Spin-orbit expectation value and the core-level branching ratio

The intensities of two spin-orbit-split absorption edges give the mean value of Σ l·s in the valence shell. The derivation first expresses that mean value through occupations, then obtains the edge intensities from a sum over final states. The example is a model of Pt 5d holes in a contact metal.

1. Conventions and premises

Angular momenta are in units of ħ. The valence shell has orbital quantum number l ≥ 2 and the core shell has c = l − 1. The mean number of valence electrons with j = l ± 1/2 is n₊ or n₋, and the mean number of holes is h₊ = 2l + 2 − n₊ or h₋ = 2l − n₋. The total number of holes is n_h = h₊ + h₋ > 0. These means need not be integers. The quantity sought is

W = ⟨Σ l·s⟩, summed over the valence electrons.

The premises for the spectrum are:

(a) The core shell is full in the initial state |g⟩. The valence state is arbitrary.
(b) Absorption is by electric dipole transitions from the core shell to the valence shell, with one radial integral ρ for all j. Other channels have been subtracted.
(c) Core-valence Coulomb matrix elements that connect core holes of different j are set to zero. This is the leading order when they are small against the core splitting. The two groups of final states lie in separate energy windows.
(d) The intensity I is the area under the absorption cross-section divided by photon energy, summed over three perpendicular polarisations. Factors common to both edges are dropped.

2. The spin-orbit expectation value

For one electron, j = l + s gives

l·s = [j(j+1) − l(l+1) − 3/4]/2.

Inserting j = l + 1/2 gives l/2, and inserting j = l − 1/2 gives −(l+1)/2. The operator Σ l·s is therefore a sum of two number operators with these coefficients, and its mean value in any state is

W = (l/2) n₊ − ((l+1)/2) n₋.   (1)

No coupling scheme has entered: the state may mix different j through Coulomb repulsion or a crystal field.

Now let the Hamiltonian be H = H₀ + ζ Σ l·s, with H₀ independent of ζ. Let ψ(ζ) be a normalised eigenstate that is differentiable in ζ, with energy E(ζ). Differentiating E = ⟨ψ|H|ψ⟩ gives

dE/dζ = ⟨ψ|Σ l·s|ψ⟩ + E d⟨ψ|ψ⟩/dζ.

The last term vanishes because the norm is constant. Hence dE/dζ = W for that state.

A full shell has n₊ = 2l + 2 and n₋ = 2l, for which (1) gives zero. The same sum taken over holes is therefore

(l/2) h₊ − ((l+1)/2) h₋ = −W.   (2)

3. From final states to holes

Let k label the core spin-orbitals of one core level j_c, and v, v′ the valence spin-orbitals. The part of the dipole operator that empties this level is

D_a = Σ ⟨v|x_a|k⟩ a†_v a_k, with a = x, y, z.

By premise (c), the final states of one edge span the states with a hole in this j_c. Completeness turns the sum over them into

I(j_c) = Σ_a ⟨g|D_a† D_a|g⟩.

The product contains a†_k′ a_v′ a†_v a_k. Moving a_k to the left past two valence operators changes the sign twice, which leaves a†_k′ a_k a_v′ a†_v. Since the core is full, a†_k′ a_k contributes δ_kk′. Thus

I(j_c) = Σ_vv′ M_vv′ ⟨a_v′ a†_v⟩, with M = Σ_a x_a P x_a,   (3)

where P projects onto the core level j_c and M is taken within the valence shell. Because a_v′ a†_v = δ_vv′ − a†_v a_v′, equation (3) is the one-electron operator M summed over holes.

4. The one-electron operator

Both core projectors are linear in l·s:

P₊ = (c + 1 + 2 l·s)/(2c + 1),  P₋ = (c − 2 l·s)/(2c + 1).

Inserting the core values l·s = c/2 and −(c+1)/2 gives 1 and 0 for P₊, and 0 and 1 for P₋.

Write x_a as radius times u_a, where u is the unit direction vector. Let Π_c and Π_l project onto orbital quantum numbers c and l, and let L be the orbital angular momentum operator. Two angular sums are needed:

Σ_a Π_l u_a Π_c u_a Π_l = K Π_l,
X_b = Σ_a Π_l u_a Π_c L_b u_a Π_l = αK L_b.

The first is a scalar operator and the second a vector operator, both within a single l. The Wigner-Eckart theorem gives the stated forms. K is positive because u connects c with l = c + 1.

To find α, use the commutators of L with a vector:

Σ_b [L_b, [L_b, u_a]] = 2u_a.

Expanding the double commutator gives

Σ_b L_b u_a L_b = (L² u_a + u_a L² − 2u_a)/2.

Multiply X_b by L_b on the right and sum over b. Between Π_c on the left and Π_l on the right, the two L² become c(c+1) and l(l+1). Therefore

αK l(l+1) = K [c(c+1) + l(l+1) − 2]/2.

With c = l − 1 the bracket is 2(l² − 1), so

α = (l − 1)/l.   (4)

Spin commutes with u_a, so the sum turns the core operator l·s into αK times the valence operator l·s. With the common factor S = ρ²K,

M₊ = S(c + 1 + 2α l·s)/(2c + 1),
M₋ = S(c − 2α l·s)/(2c + 1).

5. The branching-ratio sum rule

Summing M over holes, with (2) for the sum of l·s, gives

I₊ = S[(c + 1)n_h − 2αW]/(2c + 1),
I₋ = S[c n_h + 2αW]/(2c + 1).

The total is S n_h. Inserting c = l − 1 and (4) gives

I₊/(I₊ + I₋) = l/(2l − 1) − [2(l − 1)/(l(2l − 1))] W/n_h.   (5)

For d → f transitions, l = 3. Define w = n₇⸝₂ − (4/3)n₅⸝₂, where the subscripts are the valence j. Equation (1) gives W = (3/2)w, and (5) becomes

I(d₅⸝₂)/I(total) = 3/5 − (2/5) w/n_h.

For p → d transitions, l = 2 and α = 1/2. The edge L3 has a core hole with j = 3/2, and L2 has one with j = 1/2. With r = −W/n_h,

I(L3) = S n_h(2 + r)/3,  I(L2) = S n_h(1 − r)/3,

and, for r ≠ 1,

I(L3)/I(L2) = (2 + r)/(1 − r).   (6)

Two limits follow from (2). If all holes have j = 5/2, then r = 1 and the L2 intensity vanishes. If all have j = 3/2, then r = −3/2 and the ratio is 1/5. A ratio of 2 means W = 0.

6. Reading the holes from a ratio

Call the intensity ratio Q. Solving (6) for r gives

r = (Q − 2)/(Q + 1).   (7)

For l = 2, equation (2) reads h₊ − (3/2)h₋ = r n_h. Together with h₊ + h₋ = n_h this gives

h₋ = (2/5)(1 − r)n_h,  h₊ = (1/5)(3 + 2r)n_h.   (8)

The ratio alone fixes W per hole. The separate hole numbers also require n_h.

7. Numerical illustration: a model of Pt 5d holes at the L2,3 edges

Consider a model 5d shell for a Pt contact metal, with an assumed n_h = 1.6 holes per atom and an assumed intensity ratio Q = 2.8, defined as in premise (d). The assumed spin-orbit parameter is ζ = 0.5 eV. The results belong to this model.

Equation (7) gives r = 0.211. The spin-orbit expectation value is then

W = −r n_h = −0.337 per atom.

Equation (8) gives the hole numbers:

j = 5/2: h₊ = 1.09
j = 3/2: h₋ = 0.505

The ratio h₊/h₋ is 2.17, above the value 3/2 that belongs to W = 0. The holes therefore favour j = 5/2, and the electrons correspondingly favour j = 3/2.

How do the holes divide between the two j levels as the intensity ratio Q changes? The plot shows h₊ and h₋ from (7) and (8) against Q, with n_h held at 1.6 holes per atom. As Q grows, h₊ rises and h₋ falls; they are equal at Q = 7/5, so at Q = 2, where W = 0, the holes with j = 5/2 are already the majority.

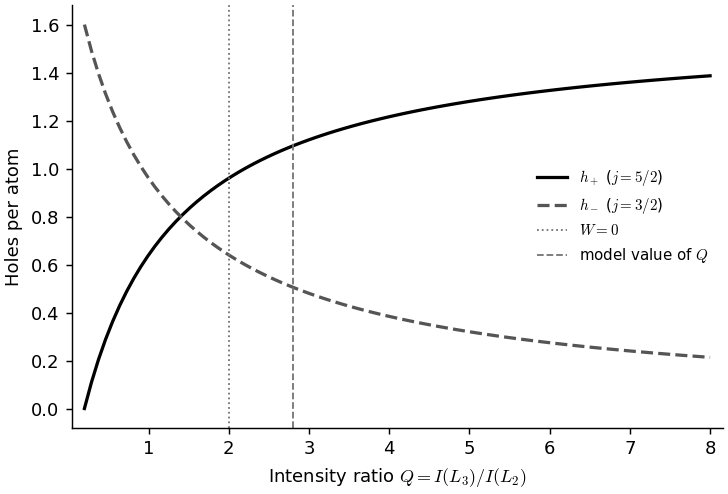

The mean spin-orbit energy is ζW = −0.168 eV per atom. Its negative sign agrees with the electrons' preference for j = 3/2, where l·s is negative.